# Polarisation rotation by quadrature nuclear–magnetic interference: a two-site antiferromagnet

**The statement.** Let $N$ be the nuclear structure factor of a Bragg reflection and $\mathbf M_\perp$ the part of its magnetic structure factor perpendicular to the scattering vector, both expressed as lengths. If

$$\mathbf M_\perp=i\gamma N\,\hat{\mathbf e},$$

with $\gamma$ real and $\hat{\mathbf e}$ a real unit vector, the reflection turns the neutron polarisation about $\hat{\mathbf e}$. Two atoms and two spin states suffice to show this, and to recover $\gamma$ and the imbalance of the 180° domains.

**Premises and signs.** Scattering is elastic and is treated in the first Born approximation, with nuclear and magnetic dipole amplitudes. The nuclei are unpolarised, their coherent lengths $b$ are real, and no field acts along the flight path. The scattering vector is $\mathbf Q=\mathbf k_i-\mathbf k_f$, and an atom at $\mathbf r$ carries the phase $e^{i\mathbf Q\cdot\mathbf r}$.

An atom with its moment along the unit vector $\hat{\mathbf m}$ scatters with the length $b+a\,\boldsymbol\sigma\cdot\hat{\mathbf m}_\perp$. Here $\boldsymbol\sigma$ is the vector of Pauli matrices, $\hat{\mathbf m}_\perp$ is the part of $\hat{\mathbf m}$ perpendicular to $\mathbf Q$, and the real length $a$ contains the size of the moment and the form factor. Summing over the cell gives $S=N+\boldsymbol\sigma\cdot\mathbf M_\perp$. For incident polarisation $\mathbf P$, the intensity per cell $I$ and the final polarisation $\mathbf P'$ are

$$I=\operatorname{tr}(S\rho S^\dagger),\qquad I\mathbf P'=\operatorname{tr}(\boldsymbol\sigma S\rho S^\dagger),\qquad \rho=\tfrac12(1+\mathbf P\cdot\boldsymbol\sigma).\tag{1}$$

Both polarisations refer to the same right-handed axes, with $x$ along $\mathbf Q$.

**The smallest model.** Take an orthorhombic cell with edge $L$ along $x$. Place two identical atoms at $\pm uL\,\hat{\mathbf x}$, with moments along $\pm s\,\hat{\mathbf y}$. The label $s=\pm1$ distinguishes the two 180° domains. Since a moment is an axial vector, inversion and time reversal each exchange the domains, and their product leaves each domain unchanged. The magnetic cell equals the chemical cell, so both amplitudes fall on the same reflections.

**Where the factor $i$ comes from.** At the reflection $(h00)$ put $\varphi=2\pi hu$. Then

$$S_s=(b+sa\sigma_y)e^{i\varphi}+(b-sa\sigma_y)e^{-i\varphi}=2b\cos\varphi+2isa\sin\varphi\;\sigma_y .$$

The nuclear lengths are even under exchange of the sites and give a cosine. The moments are odd and give $i$ times a sine. For $\cos\varphi\ne0$,

$$S_s=N(1+is\gamma\sigma_y),\qquad N=2b\cos\varphi,\qquad \gamma=\frac ab\tan\varphi .\tag{2}$$

Thus $\gamma$ belongs to the domain $s=+1$, and the other domain has $-\gamma$.

**Why quadrature means rotation.** The spin states with $\sigma_y=\pm1$ are scattered with the amplitudes $N(1\pm is\gamma)$. These have equal moduli, so neither state is favoured, but their phases differ by $2s\arctan\gamma$. In operator form,

$$S_s=N\sqrt{1+\gamma^2}\;e^{is\theta\sigma_y/2},\qquad \theta=2\arctan\gamma .$$

This is a number times a unitary matrix. Hence

$$I=N^2(1+\gamma^2)=4(b^2\cos^2\varphi+a^2\sin^2\varphi)$$

for either domain and any $\mathbf P$. The operator $e^{-i\psi\sigma_y/2}$ turns a spin by $\psi$ about $+y$ in the right-handed sense, so domain $s$ turns the polarisation by $-s\theta$. The angle of this precession is fixed by a ratio of scattering amplitudes.

**The sense of rotation, by hand.** In the basis of $\sigma_z$,

$$S_s=N\begin{pmatrix}1&s\gamma\\-s\gamma&1\end{pmatrix}.$$

A spin along $+z$ is the spinor $(1,0)$ and leaves as a multiple of $(1,-s\gamma)$. Its polarisation has

$$P'_z=\frac{1-\gamma^2}{1+\gamma^2}=\cos\theta,\qquad P'_x=-\frac{2s\gamma}{1+\gamma^2}=-s\sin\theta .$$

The first component is the same in both domains, and the second changes sign between them.

**What is averaged over domains.** Let the domains have volume fractions $v_\pm=(1\pm\eta)/2$, so that $\eta=v_+-v_-$. Take them to be uniformly illuminated and to scatter incoherently with each other, so that the matrices $S_s\rho S_s^\dagger$ add. Because the two intensities per cell are equal, the polarisations add with the weights $v_\pm$. Write $P'_i=\sum_j\mathcal P_{ij}P_j$, with the column index giving the incident direction in the order $x,y,z$. Then

$$\mathcal P=\begin{pmatrix}C&0&-D\\0&1&0\\D&0&C\end{pmatrix},\qquad C=\frac{1-\gamma^2}{1+\gamma^2},\qquad D=\frac{2\eta\gamma}{1+\gamma^2}.\tag{3}$$

The component along $\mathbf M_\perp$ is preserved. The part transverse to it is turned and multiplied in length by

$$\ell=\sqrt{C^2+D^2}=\sqrt{1-(1-\eta^2)\sin^2\theta}.$$

A single domain has $\ell=1$. Equal domains at $|\gamma|=1$ have $\ell=0$, because two opposite quarter turns cancel. Averaging the amplitudes instead would give $N(1+i\eta\gamma\sigma_y)$, a pure rotation for every $\eta$. The shortening therefore comes from the incoherent sum.

**Reading the matrix backwards.** For $|C|<1$, equation (3) gives

$$|\gamma|=\sqrt{\frac{1-C}{1+C}},\qquad |\eta|=\frac{|D|}{\sqrt{1-C^2}},\qquad \operatorname{sign}(\eta\gamma)=\operatorname{sign}D .\tag{4}$$

Replacing $\gamma$ by $1/\gamma$ leaves $D$ unchanged and reverses $C$, so the diagonal tells which amplitude is the larger. Reversing both $\gamma$ and $\eta$ leaves the whole matrix unchanged. To name the majority domain one therefore needs the sign of $\gamma$ from the structure, here from (2). A purely nuclear reflection ($C=1$) or a purely magnetic one ($C=-1$) has $D=0$ and does not determine $\eta$.

If $C$ and $D$ carry independent errors of equal size $\varepsilon$, first-order propagation through (4) gives

$$\delta\eta=\frac{\varepsilon}{|\sin\theta|}\sqrt{1+\eta^2\cot^2\theta}.$$

This is smallest, and equal to $\varepsilon$, at $|\gamma|=1$.

**Numbers.** Assume the model parameters $a/b=$ 0.8, the same at each reflection (point-like moments), $u=$ 0.18 and $\eta=$ 0.6. Take $\varepsilon=$ 0.01. The values in the table belong to this model crystal.

| Reflection | $\gamma$ | $\theta$ (degrees) | $C$ | $D$ | $\ell$ | $\delta\eta$ |
|---|---|---|---|---|---|---|
| $h=1$ | 1.70 | 119.1 | -0.486 | 0.524 | 0.715 | 0.012 |
| $h=2$ | −0.967 | -88.1 | 0.034 | -0.600 | 0.601 | 0.010 |
| $h=3$ | 0.205 | 23.2 | 0.919 | 0.237 | 0.949 | 0.044 |

At $h=1$ the magnetic amplitude is the larger and $C$ is negative. At $h=2$, $D$ has the opposite sign although the domain population is the same, because $\tan\varphi$ has changed sign. Of the three reflections, $h=2$ has $|\gamma|$ closest to 1, shortens the polarisation most and fixes $\eta$ best.

The length factor $\ell$ dips to $|\eta|$ at $|\gamma|=1$, where it touches the peak of $|D|$ and $C$ passes through zero. The figure shows these three quantities against $|\gamma|$ for $\eta=$ 0.6, with the reflections of the table marked. On the logarithmic axis $\ell$ and $|D|$ are symmetric about $|\gamma|=1$, so only the sign of $C$ separates the mainly nuclear reflections on the left from the mainly magnetic ones on the right.

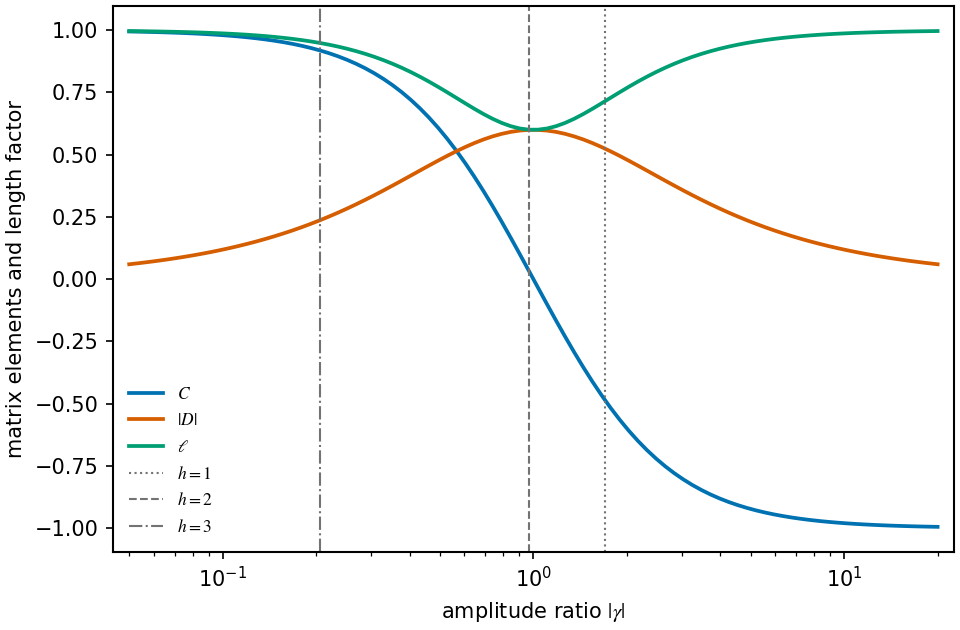

For the reverse problem, take the made-up readings $C=$ 0.28 and $D=$ 0.48 from another crystal of this kind. Equation (4) gives $|\gamma|=$ 0.75 and $|\eta|=$ 0.50, so the majority domain fills a fraction 0.75 of the volume.

**Comparison with the general statement.** For arbitrary complex $N$ and $\mathbf M_\perp$, define $\mathbf J=N^*\mathbf M_\perp$ and the real vector $\mathbf K=i\,\mathbf M_\perp^*\times\mathbf M_\perp$. Applying $(\boldsymbol\sigma\cdot\mathbf A)(\boldsymbol\sigma\cdot\mathbf B)=\mathbf A\cdot\mathbf B+i\boldsymbol\sigma\cdot(\mathbf A\times\mathbf B)$ to (1) gives the Blume–Maleev equations in the present convention:

$$I=|N|^2+|\mathbf M_\perp|^2+(2\operatorname{Re}\mathbf J+\mathbf K)\cdot\mathbf P,$$

$$I\mathbf P'=(|N|^2-|\mathbf M_\perp|^2)\mathbf P+2\operatorname{Re}\!\left[\mathbf M_\perp(\mathbf M_\perp^*\cdot\mathbf P)\right]-2\operatorname{Im}\mathbf J\times\mathbf P+2\operatorname{Re}\mathbf J-\mathbf K .$$

The real part of $\mathbf J$ creates polarisation and makes the intensity depend on $\mathbf P$. With the two model moments both along $+y$, for instance, $S=N(1+\kappa\sigma_y)$ with $\kappa=a/b$, and an unpolarised beam acquires $P'_y=2\kappa/(1+\kappa^2)$.

In quadrature, $\mathbf M_\perp=is\gamma N\hat{\mathbf e}$, both $\operatorname{Re}\mathbf J$ and $\mathbf K$ vanish and $\operatorname{Im}\mathbf J=s\gamma|N|^2\hat{\mathbf e}$. The domain average is then

$$\mathbf P'=C\,\mathbf P+(1-C)\,\hat{\mathbf e}\,(\hat{\mathbf e}\cdot\mathbf P)-D\,\hat{\mathbf e}\times\mathbf P,$$

which is (3) for $\hat{\mathbf e}=\hat{\mathbf y}$.

**Why two sites are enough.** Consider any crystal whose magnetic and chemical cells coincide and which is invariant under inversion combined with time reversal. Its atoms form pairs at $\pm\mathbf r_j$ with equal nuclear lengths and opposite moments. Each pair adds $2b_j\cos(\mathbf Q\cdot\mathbf r_j)$ to $N$ and $2ia_j\hat{\mathbf m}_{j\perp}\sin(\mathbf Q\cdot\mathbf r_j)$ to $\mathbf M_\perp$. An atom on an inversion centre has no moment and adds a real term to $N$. So $N$ is real and $\mathbf M_\perp$ is $i$ times a real vector, whether or not the moments are collinear. Under the premises above, with the two 180° domains as the domains present, every reflection with nonzero $N$ and $\mathbf M_\perp$ has the matrix (3), with its own $\gamma$ and with $y$ chosen along its own $\hat{\mathbf e}$.